# Solution key: thermal conductivity of several bands and of electron–hole pairs

**Problem (20 marks).** Several bands $i$ of a crystal conduct side by side. Band $i$ has electrical conductivity $\sigma_i$, Seebeck coefficient $S_i$ and thermal conductivity $\kappa_i$, the last taken at zero current in that band. Let $\sigma=\sum_i\sigma_i$.

(a) Show from the transport laws of the bands that the electronic thermal conductivity at zero total current is

$$\kappa_e=\sum_i\kappa_i+\frac{T}{\sigma}\sum_{i<j}\sigma_i\sigma_j\,(S_i-S_j)^2 ,$$

and that for non-degenerate electrons and holes the second term becomes

$$\kappa_{\rm bip}=\Big(\frac{k}{e}\Big)^2T\,\frac{\sigma_n\sigma_p}{\sigma_n+\sigma_p}\Big(\frac{E_g}{kT}+r_n+r_p+5\Big)^2 .$$

(7 marks)

(b) Derive both results again from the conductivity resolved in energy. (7 marks)

(c) State what each route assumes. (2 marks)

(d) Evaluate the results for a model narrow-gap semiconductor layer and for a model semimetal contact film, both at 200 K. (4 marks)

## Conventions

- The elementary charge $e$ is positive, and $k$ is the Boltzmann constant.
- $\mu$ is the electrochemical potential of the electrons, an energy that includes the electrostatic part. The band edges $E_c$ and $E_v$ include it too, and $E_g=E_c-E_v$.
- The driving field is $\mathcal E=\nabla\mu/e$. The Seebeck coefficient is defined by $\mathcal E=S\nabla T$ at zero current, so it is negative for electrons in a non-degenerate conduction band and positive for holes in a non-degenerate valence band.
- $J$ is the electric current density. The heat flux $q$ is the energy flux minus $\mu$ times the electron flux. At $J=0$ it equals the energy flux, and $q=-\kappa_e\nabla T$.
- The relaxation time varies as $\tau\propto\varepsilon^{r}$, where $\varepsilon$ is the kinetic energy counted from the band edge into the band. The exponent is $r_n$ for electrons and $r_p$ for holes, each above $-5/2$.
- All transport coefficients are scalars, and there is no magnetic field.

## (a) First derivation: currents that circulate between bands

### The general sum

All bands share the temperature $T$ and the potential $\mu$. To first order in the gradients, band $i$ obeys

$$J_i=\sigma_i(\mathcal E-S_i\nabla T),\qquad q_i=TS_iJ_i-\kappa_i\nabla T .$$

The factor $TS_i$ in the heat flux is the Peltier coefficient of the band, given by the Kelvin relation. **(1 mark)**

The total current vanishes when

$$\mathcal E=S\,\nabla T,\qquad S=\frac1\sigma\sum_j\sigma_jS_j .$$

This condition applies to the sum of the currents. The current in one band is then

$$J_i=\sigma_i(S-S_i)\nabla T=\sum_j K_{ij},\qquad K_{ij}=\frac{\sigma_i\sigma_j}{\sigma}(S_j-S_i)\nabla T .$$

Since $K_{ij}=-K_{ji}$, each pair of bands carries a closed circulation: what flows one way in band $i$ returns in band $j$. **(1 mark)**

The circulation $K_{ij}$ transports the Peltier heat $TS_iK_{ij}$ in band $i$ and $TS_jK_{ji}$ in band $j$. Together these give

$$T(S_i-S_j)K_{ij}=-\frac{T\sigma_i\sigma_j}{\sigma}(S_i-S_j)^2\,\nabla T .$$

The sign is the same for every pair with $S_i\neq S_j$: the heat flows towards the cold side. Summing over the pairs and adding the fluxes $-\kappa_i\nabla T$ gives

$$q=-\Big[\sum_i\kappa_i+\frac T\sigma\sum_{i<j}\sigma_i\sigma_j(S_i-S_j)^2\Big]\nabla T ,$$

and the bracket is $\kappa_e$. **(2 marks)**

### Seebeck coefficients of non-degenerate bands

The difference $S_p-S_n$ is now needed. It follows from the balance of drift and diffusion in each band.

Take parabolic bands with constant masses. Electrons of kinetic energy $\varepsilon$ diffuse with $D(\varepsilon)=v^2\tau/3$. As $v^2\propto\varepsilon$, this is $D=A\,\varepsilon^{r_n+1}$. They respond to the density gradient at their own energy, so the gradient does not act on $A$, even if $A$ depends on temperature. In a Boltzmann distribution the mean of $\varepsilon^{r_n+1}$ is proportional to $T^{r_n+1}$. With $B$ for $A$ times the constant of proportionality, the diffusive particle flux is

$$-B\,\nabla\big(nT^{\,r_n+1}\big),\qquad n\propto T^{3/2}\exp\Big(-\frac{E_c-\mu}{kT}\Big).$$

The drift flux is proportional to $\nabla E_c$. Its coefficient follows from equilibrium, where $T$ and $\mu$ are uniform and the total flux is zero. There $\nabla n=-n\nabla E_c/kT$, so the drift flux must be $-BnT^{r_n+1}\nabla E_c/kT$. The electron flux is therefore

$$j_n=-B\Big[\nabla\big(nT^{\,r_n+1}\big)+nT^{\,r_n+1}\,\frac{\nabla E_c}{kT}\Big].$$

**(1 mark)**

Set $j_n=0$ and divide by $-BnT^{r_n+1}$:

$$0=\Big(r_n+\frac52\Big)\frac{\nabla T}{T}-\nabla\Big(\frac{E_c-\mu}{kT}\Big)+\frac{\nabla E_c}{kT}
=\Big(r_n+\frac52+\frac{E_c-\mu}{kT}\Big)\frac{\nabla T}{T}+\frac{\nabla\mu}{kT}.$$

The terms in $\nabla E_c$ cancel. With $\mathcal E=\nabla\mu/e$,

$$S_n=-\frac ke\Big(r_n+\frac52+\frac{E_c-\mu}{kT}\Big).$$

For holes the density is $p\propto T^{3/2}\exp[-(\mu-E_v)/kT]$, and the potential energy of a hole is $-E_v$. The same balance reads

$$0=\Big(r_p+\frac52\Big)\frac{\nabla T}{T}-\nabla\Big(\frac{\mu-E_v}{kT}\Big)-\frac{\nabla E_v}{kT},$$

which gives

$$S_p=+\frac ke\Big(r_p+\frac52+\frac{\mu-E_v}{kT}\Big).$$

**(1 mark)**

In the difference $\mu$ drops out:

$$S_p-S_n=\frac ke\Big(\frac{E_g}{kT}+r_n+r_p+5\Big).$$

Inserted in the pair term for two bands, this gives the stated $\kappa_{\rm bip}$. **(1 mark)**

## (b) Second derivation: the variance of the transported energy

### One formula for all bands

Now each total electron energy $E$ is treated as a conducting channel of its own. Its conductivity function $G(E)\ge0$ is the sum of the band parts $G_i(E)$. With $f$ the Fermi function and $u=E-\mu$, the gradient of the occupation at fixed $E$ is

$$\nabla f=\Big(-\frac{\partial f}{\partial E}\Big)\Big(\nabla\mu+u\,\frac{\nabla T}{T}\Big).$$

Electrons flow down this gradient, and each carries charge $-e$ and heat $u$. Hence

$$J=\frac1e\int G\Big(-\frac{\partial f}{\partial E}\Big)\Big(\nabla\mu+u\frac{\nabla T}{T}\Big)dE,$$

$$q=-\frac1{e^2}\int G\Big(-\frac{\partial f}{\partial E}\Big)u\Big(\nabla\mu+u\frac{\nabla T}{T}\Big)dE .$$

**(1 mark)**

At uniform temperature $J=\sigma\mathcal E$, so $\sigma=\int G\,(-\partial f/\partial E)\,dE$. The function

$$w(E)=\frac{G(E)}{\sigma}\Big(-\frac{\partial f}{\partial E}\Big)$$

is non-negative and integrates to one. It is a probability density for the energy at which the current flows. With averages over $w$,

$$J=\frac\sigma e\Big(\nabla\mu+\langle u\rangle\frac{\nabla T}T\Big),\qquad
q=-\frac{\sigma}{e^2}\Big(\langle u\rangle\nabla\mu+\langle u^2\rangle\frac{\nabla T}T\Big).$$

Zero current requires $\nabla\mu=-\langle u\rangle\nabla T/T$. Therefore

$$S=-\frac{\langle u\rangle}{eT},\qquad
\kappa_e=\frac{\sigma}{e^2T}\big(\langle u^2\rangle-\langle u\rangle^2\big)=\frac{\sigma}{e^2T}\,{\rm Var}(u).$$

**(2 marks)**

### Splitting the variance

The same steps for band $i$ alone use $G_i$ and $\sigma_i$. With $m_i$ the mean and $V_i$ the variance of $u$ in that band,

$$S_i=-\frac{m_i}{eT},\qquad \kappa_i=\frac{\sigma_iV_i}{e^2T}.$$

The full density $w$ is a mixture in which band $i$ has the share $p_i=\sigma_i/\sigma$. Draw two energies $u$ and $u'$ independently from $w$. The variance is half the mean square of their difference. The first draw falls in band $i$ and the second in band $j$ with probability $p_ip_j$, so

$${\rm Var}(u)=\frac12\sum_{i,j}p_ip_j\big[V_i+V_j+(m_i-m_j)^2\big]
=\sum_ip_iV_i+\sum_{i<j}p_ip_j(m_i-m_j)^2 .$$

The second step uses $\sum_jp_j=1$. Multiply by $\sigma/(e^2T)$. The first sum becomes $\sum_i\kappa_i$. In the second, $(m_i-m_j)^2=e^2T^2(S_i-S_j)^2$, which gives

$$\kappa_e=\sum_i\kappa_i+\frac T\sigma\sum_{i<j}\sigma_i\sigma_j(S_i-S_j)^2 .$$

The pair term is thus the spread of energy between the bands, and $\sum_i\kappa_i$ is the spread within them. **(2 marks)**

### Non-degenerate electrons and holes

For a parabolic band the density of states varies as $\varepsilon^{1/2}$, the squared velocity as $\varepsilon$ and the relaxation time as $\varepsilon^r$. The product is $G_i\propto\varepsilon^{r+3/2}$. In a non-degenerate band $-\partial f/\partial E\propto e^{-x}$ with $x=\varepsilon/kT$, for electrons and for holes alike. The density of $x$ is then

$$\frac{x^{\,r+3/2}e^{-x}}{\Gamma(r+5/2)},\qquad \langle x\rangle=r+\frac52,\qquad \langle x^2\rangle-\langle x\rangle^2=r+\frac52 .$$

**(1 mark)**

Electrons have $E=E_c+xkT$, while the valence band has $E=E_v-xkT$. The two means are

$$m_n=E_c-\mu+\Big(r_n+\frac52\Big)kT,\qquad m_p=E_v-\mu-\Big(r_p+\frac52\Big)kT,$$

and their distance is

$$m_n-m_p=E_g+(r_n+r_p+5)\,kT .$$

With $\kappa_{\rm bip}=\sigma_n\sigma_p(m_n-m_p)^2/(\sigma e^2T)$ the stated result follows. The variance gives in addition the contribution of each band alone,

$$\kappa_i=\Big(r_i+\frac52\Big)\Big(\frac ke\Big)^2\sigma_iT .$$

**(1 mark)**

## (c) What each route assumes

**Both routes** assume linear response, scalar coefficients, zero magnetic field and zero total current. They also assume one local temperature and one local $\mu$ for all bands. Recombination and generation must therefore keep electrons and holes at a common $\mu$ wherever the circulating currents change along the sample. The closed formula for $\kappa_{\rm bip}$ further needs parabolic bands with constant masses, Boltzmann statistics and power-law relaxation times.

**The first route** assumes a linear transport law for each band and the Kelvin relation band by band. Its general sum makes no use of a relaxation time, a band shape or the statistics. These enter with the Seebeck coefficients, through drift and diffusion at each kinetic energy. The route leaves $\kappa_i$ as a given coefficient. **(1 mark)**

**The second route** assumes from the start that each energy conducts independently, with a function $G(E)$ that is a sum over bands. It does not assume the Kelvin relation. At uniform temperature its fluxes give $q/J=-\langle u\rangle/e=TS$, so the relation comes out as a consequence. The route also supplies $\kappa_i$, and its general sum holds for any degree of degeneracy. **(1 mark)**

## (d) Numerical part

### Narrow-gap semiconductor layer

The layer is a model with these assumed parameters: gap $E_g=$ 0.2 eV, distance $E_c-\mu=$ 0.09 eV, conductivities $\sigma_n=$ 2 S/cm and $\sigma_p=$ 1 S/cm, and exponents $r_n=$ −0.5 and $r_p=$ −0.5.

The gap in thermal units is $E_g/kT=$ 11.6. The formulas above give:

| Quantity | Value |
|---|---|
| $S_n$ | −0.622 mV/K |
| $S_p$ | 0.722 mV/K |
| $S$ of the layer | −0.174 mV/K |
| $\kappa_n+\kappa_p$ | 8.91 × 10⁻⁴ W/(m K) |
| $\kappa_{\rm bip}$ | 0.0241 W/(m K) |

The pair term is 27.1 times the sum of the single-band terms. Integrating the variance formula of part (b) with the full Fermi function changes the total $\kappa_e$ by less than one percent, so Boltzmann statistics are adequate for this model. **(1 mark)**

For a temperature gradient of 10 K/mm the hole current is

$$J_p=\frac{\sigma_n\sigma_p}{\sigma}(S_n-S_p)\nabla T ,$$

which is −896 A/m². The minus sign means that holes move towards the cold side. The electron current is $-J_p$, so the electrons, being negative, move there as well. Each pair carries the heat

$$eT(S_p-S_n)=E_g+(r_n+r_p+5)kT ,$$

or 0.269 eV. The resulting heat flux has magnitude 241 W/m². **(1 mark)**

### Semimetal contact film

In a semimetal $E_c$ lies below $E_v$. The model film has an assumed overlap $\Delta=E_v-E_c=$ 40 meV, with $\mu$ assumed midway between the two edges. Its assumed conductivities are $\sigma_n=$ 4000 S/cm and $\sigma_p=$ 2000 S/cm. Both relaxation times are assumed to have $r=-1/2$.

Here $\mu$ lies inside both bands, at the reduced depth $\eta=\Delta/2kT=$ 1.16, and the general sum is needed with Fermi statistics. For $r=-1/2$ the conductivity function is $G_i\propto\varepsilon$. Partial integration then gives, in either band,

$$\langle x\rangle=\frac{2F_1(\eta)}{F_0(\eta)},\qquad \langle x^2\rangle=\frac{6F_2(\eta)}{F_0(\eta)},\qquad
F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{1+e^{x-\eta}} .$$

For electrons $u=(x-\eta)kT$, and for the valence band $u=-(x-\eta)kT$. Hence

$$S_p=-S_n=\frac ke\big(\langle x\rangle-\eta\big),\qquad
\kappa_i=\Big(\frac ke\Big)^2\sigma_iT\big(\langle x^2\rangle-\langle x\rangle^2\big).$$

The Seebeck coefficients are $\pm$0.144 mV/K. The single-band terms add up to 2.09 W/(m K), and the pair term is

$$\kappa_{\rm pair}=T\,\frac{\sigma_n\sigma_p}{\sigma}(S_p-S_n)^2 ,$$

or 2.20 W/(m K). In this film the circulation of electrons and holes thus carries more heat than the single-band terms do together. **(1 mark)**

Putting $E_g=-\Delta$ into the non-degenerate formula would give 0.558 W/(m K), less than a third of the pair term just found. An answer that uses this shortcut earns no mark here, because its premise of Boltzmann statistics is violated. The total for the film is $\kappa_e=$ 4.30 W/(m K). **(1 mark)**

How does the failure of the shortcut depend on the overlap? The pair term, its non-degenerate replacement and the sum of the single-band terms are plotted against $\Delta$ at 200 K, with $\mu$ midway between the edges, both exponents at $r=-1/2$, and $\sigma_n=$ 4000 S/cm and $\sigma_p=$ 2000 S/cm held fixed. The shortcut lies below the pair term throughout and even vanishes at $\Delta=4kT=$ 68.9 meV, whereas the true pair term falls more gently and drops below the single-band terms only slightly beyond the overlap of the model film.

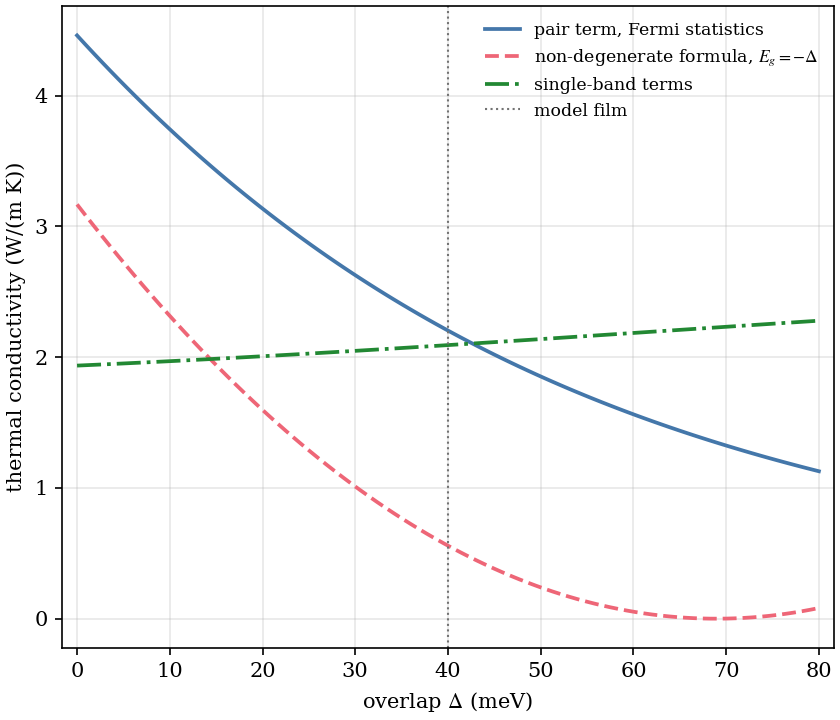

